# Effective heat of formation and the crossover between two silicides

## Problem 1. The heat that one phase can release

**Lecturer:** A reaction zone holds one mole of atoms: $x$ moles of metal and $1-x$ moles of silicon, with $0<x<1$. Silicide $i$ has the fixed metal fraction $x_i$, with $0<x_i<1$. Forming it from the pure solid elements at constant temperature and pressure releases the heat $h_i>0$ per mole of atoms in the compound, so its enthalpy of formation is $-h_i$. The zone is closed to matter, a single silicide forms, and leftover atoms remain as pure element with zero enthalpy. Interfaces and strain carry no energy in this model. Find the largest heat the zone can release.

### Solution

**Student:** Why isn't it $h_i$? You gave me one mole of atoms, and $h_i$ is per mole of atoms.

**Lecturer:** That needs every atom to enter the compound. If $n$ moles of atoms enter it, they use $nx_i$ moles of metal and $n(1-x_i)$ moles of silicon. Neither amount can exceed the supply.

**Student:** Then $n\le x/x_i$ and $n\le(1-x)/(1-x_i)$, and the smaller bound stops the reaction. The heat is

$$H_i(x)=h_i\min\left[\frac{x}{x_i},\ \frac{1-x}{1-x_i}\right]. \tag{1}$$

**Lecturer:** That is the effective release, and $-H_i$ is the effective heat of formation. The two bounds differ by

$$\frac{x}{x_i}-\frac{1-x}{1-x_i}=\frac{x-x_i}{x_i(1-x_i)},$$

so metal runs out first for $x<x_i$, and silicon for $x>x_i$. Introduce the heats per mole of metal and per mole of silicon,

$$a_i=\frac{h_i}{x_i},\qquad b_i=\frac{h_i}{1-x_i}.$$

Then $H_i=\min[a_ix,\ b_i(1-x)]$. It rises from zero along $a_ix$, peaks at $h_i$ when $x=x_i$, and falls to zero along $b_i(1-x)$.

**Student:** That is bookkeeping. How does it select a phase?

**Lecturer:** Through one more premise. We say that a phase *leads* at $x$ if it has the largest $H_i(x)$ among the candidates, and the model postulates that the leader forms first. The zone composition $x$ is an input.

## Problem 2. What the convex hull demands

**Lecturer:** Place every phase at the point $(x_i,-h_i)$, with silicon at $(0,0)$ and the metal at $(1,0)$. A phase is a vertex of the lower convex hull if it releases more heat than any mixture of other phases with the same overall composition. Let phases 1 and 2 be vertices with $x_1<x_2$. Compare $a_1$ with $a_2$, and $b_1$ with $b_2$.

### Solution

**Student:** You haven't told me whether $h_1$ or $h_2$ is larger. How can I compare anything?

**Lecturer:** Use the definition of a vertex. At composition $x_1$, one rival is phase 2 with leftover silicon. By (1) it releases $h_2x_1/x_2$, and phase 1 must release more.

**Student:** And at $x_2$, phase 1 with leftover metal releases $h_1(1-x_2)/(1-x_1)$, which must be less than $h_2$. Dividing the first inequality by $x_1$ and the second by $1-x_2$ gives

$$a_1>a_2,\qquad b_2>b_1. \tag{2}$$

**Lecturer:** So the silicon-rich phase releases more per metal atom, and the metal-rich phase more per silicon atom.

**Student:** But we tried one rival each. Does (2) work in reverse?

**Lecturer:** It does when the system has these two compounds and no others. Join silicon, phase 1, phase 2 and the metal by straight segments in the plane of $h$ against metal fraction. The slopes are $a_1$, $s=(h_2-h_1)/(x_2-x_1)$ and $-b_2$, and

$$a_1-s=\frac{x_2(a_1-a_2)}{x_2-x_1},\qquad s+b_2=\frac{(1-x_1)(b_2-b_1)}{x_2-x_1}.$$

Under (2) the slope drops at both compounds. The chain for $-h$ is therefore convex, with a vertex at each.

## Problem 3. The crossover composition

**Lecturer:** Show that two vertices exchange rank once in $0<x<1$, and find where.

### Solution

**Student:** Each function has two branches, so there are four pairs of lines to intersect. Why should there be a single crossing?

**Lecturer:** Take three intervals. For $x\le x_1$ both phases are limited by metal, and $H_1-H_2=(a_1-a_2)x$ is positive by (2). For $x\ge x_2$ both are limited by silicon, and $H_1-H_2=-(b_2-b_1)(1-x)$ is negative. Between them, phase 1 is limited by silicon and phase 2 by metal:

$$H_1-H_2=b_1(1-x)-a_2x.$$

**Student:** That line has slope $-(a_2+b_1)$. It starts at $x_1(a_1-a_2)>0$ and ends at $-(1-x_2)(b_2-b_1)<0$. So it has one zero, at $x_c=b_1/(a_2+b_1)$.

**Lecturer:** Multiply numerator and denominator by $x_2(1-x_1)$ to get the crossover composition,

$$\boxed{x_c=\frac{h_1x_2}{h_1x_2+h_2(1-x_1)}} \tag{3}$$

Phase 1 ranks higher below it, and phase 2 above it. The common release there is

$$H_c=a_2x_c=\frac{h_1h_2}{h_1x_2+h_2(1-x_1)}. \tag{4}$$

Your end values, divided by the magnitude of the slope, give the distances to the two compounds:

$$x_c-x_1=\frac{x_1(a_1-a_2)}{a_2+b_1},\qquad x_2-x_c=\frac{(1-x_2)(b_2-b_1)}{a_2+b_1}. \tag{5}$$

Thus $x_1<x_c<x_2$ is equivalent to (2).

## Problem 4. Other phases and mixtures

**Lecturer:** Now let 1 and 2 be neighbours, with no vertex between them. Decide whether a third phase, or a mixture of 1 and 2, can release more than $H_c$ at $x_c$.

### Solution

**Student:** Problem 3 never used the word "neighbours". Why add it?

**Lecturer:** It turns an exchange of rank into a change of leader. Any other vertex $k$ now lies outside the interval. If $x_k>x_2$, Problem 3 applied to phases 2 and $k$ gives $H_2>H_k$ for $x\le x_2$. If $x_k<x_1$, it gives $H_1>H_k$ for $x\ge x_1$. So between $x_1$ and $x_2$ the leader among the vertices is phase 1 or phase 2.

**Student:** Still, at $x_c$ one of them leaves metal unused and the other leaves silicon. A mixture would use everything.

**Lecturer:** Then drop the single-phase premise and compute. The atom balance puts $(x_2-x)/(x_2-x_1)$ moles of atoms into phase 1 and $(x-x_1)/(x_2-x_1)$ into phase 2. They release

$$L(x)=\frac{h_1(x_2-x)+h_2(x-x_1)}{x_2-x_1}.$$

On this interval $L-H_1$ is linear, vanishes at $x_1$ and equals $(1-x_2)(b_2-b_1)$ at $x_2$. Evaluate it at $x_c$ with (5):

$$L(x_c)-H_c=\frac{x_1(1-x_2)(a_1-a_2)(b_2-b_1)}{(a_2+b_1)(x_2-x_1)}>0. \tag{6}$$

The mixture does release more. The crossover belongs to the premise that one silicide forms at a time.

**Student:** And that gap leaves room for trouble. Put a third compound at $x_3=x_c$, with $H_c<h_3<L(x_c)$. The mixture beats it, so it is off the hull, yet at $x_c$ it outranks both 1 and 2.

**Lecturer:** Correct. Equation (3) marks a change of leader when the candidates are the hull vertices. If you admit a compound off the hull, you must compare its $H_i(x)$ as well.

## Problem 5. PdSi and Pd₂Si

**Lecturer:** Take a model of Pd–Si with two compounds, PdSi as phase 1 and Pd₂Si as phase 2. Assume releases of 100 kJ per mole of PdSi formula units and 180 kJ per mole of Pd₂Si formula units. These are assumed parameters, so the numerical results are the model's. Find the crossover and the leader at $x$ = 0.4, 0.6 and 0.8. Then repeat the crossover analysis with an assumed 80 kJ for PdSi.

### Solution

**Student:** The formula units hold two and three atoms. So $h_1$ = 50 kJ/mol with $x_1=1/2$, and $h_2$ = 60 kJ/mol with $x_2=2/3$. Pd₂Si releases more per atom. Shouldn't it lead throughout?

**Lecturer:** Check (2). Per mole of palladium, $a_1$ = 100 kJ/mol exceeds $a_2$ = 90 kJ/mol. Per mole of silicon, $b_2$ = 180 kJ/mol exceeds $b_1$ = 100 kJ/mol. Both compounds are vertices, so each has its range. With $r=h_2/h_1$, equation (3) becomes

$$x_c=\frac{4h_1}{4h_1+3h_2}=\frac{4}{4+3r}. \tag{7}$$

Here $r$ = 1.20, so $x_c$ = 0.526. Equation (1) gives:

| Pd fraction $x$ | $H_1$, PdSi (kJ/mol) | $H_2$, Pd₂Si (kJ/mol) | Leader |
|---|---|---|---|
| 0.4 | 40 | 36 | PdSi |
| 0.526 | 47.4 | 47.4 | tie |
| 0.6 | 40 | 54 | Pd₂Si |
| 0.8 | 20 | 36 | Pd₂Si |

At the tie, (4) gives $H_c$ = 47.4 kJ/mol, and by (6) the two-phase mixture would release 4.21 kJ/mol more.

The heat released per mole of atoms is plotted against the palladium fraction for $h_1$ = 50 kJ/mol and $h_2$ = 60 kJ/mol. Each $H_i$ peaks at its compound's own composition, and the lead passes from PdSi to Pd₂Si at $x_c$ = 0.526, where the falling branch of $H_1$ meets the rising branch of $H_2$. The release on the hull coincides with the leader's outside the two peaks, but between them it follows the mixture line $L(x)$ and passes above the crossing.

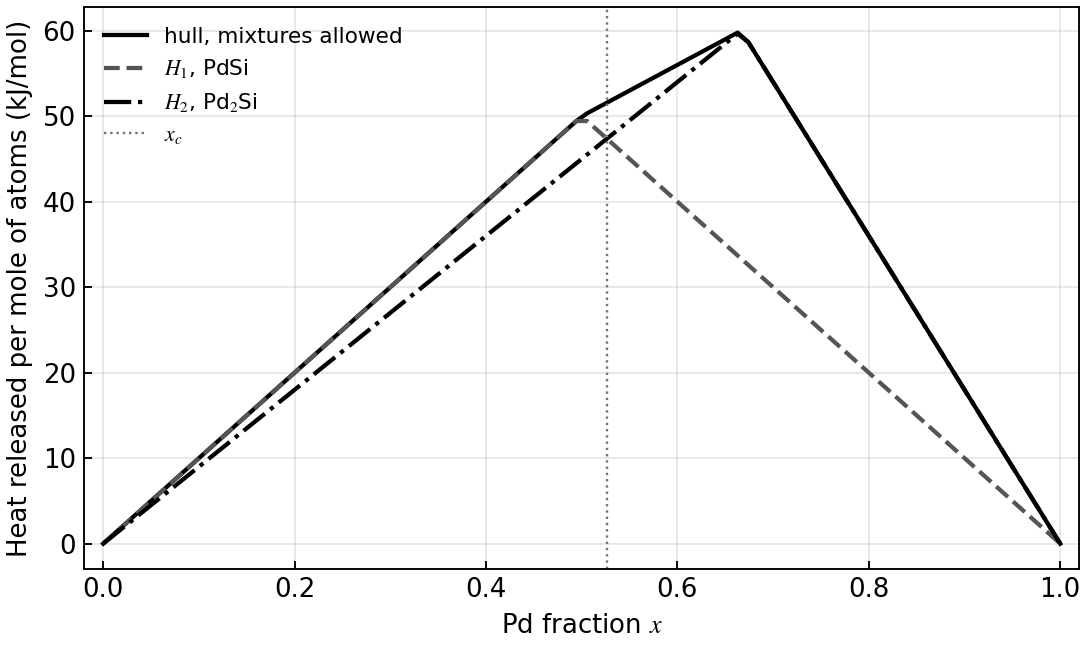

**Student:** With the smaller PdSi heat I get $h_1$ = 40 kJ/mol and $r$ = 1.50. Equation (7) moves the crossover to 0.471.

**Lecturer:** That lies below $x_1=1/2$, where PdSi is limited by palladium, so you have intersected a branch that does not apply there. At your composition (1) gives 37.6 kJ/mol for PdSi and 42.4 kJ/mol for Pd₂Si. Now $a_1$ = 80 kJ/mol is less than $a_2$: PdSi has left the hull, because Pd₂Si with leftover silicon releases more.

**Student:** Then the ratio decides whether there is a crossover at all. The condition $a_1>a_2$ reads $r<4/3$, and $b_2>b_1$ reads $r>2/3$.

**Lecturer:** Yes. For $r>4/3$ both lines of Pd₂Si lie above the corresponding lines of PdSi, and Pd₂Si leads at every composition. For $r<2/3$ both lie below, and PdSi leads at every composition. For $2/3<r<4/3$ both compounds are vertices, and the lead passes from PdSi to Pd₂Si as the palladium fraction rises through $4/(4+3r)$.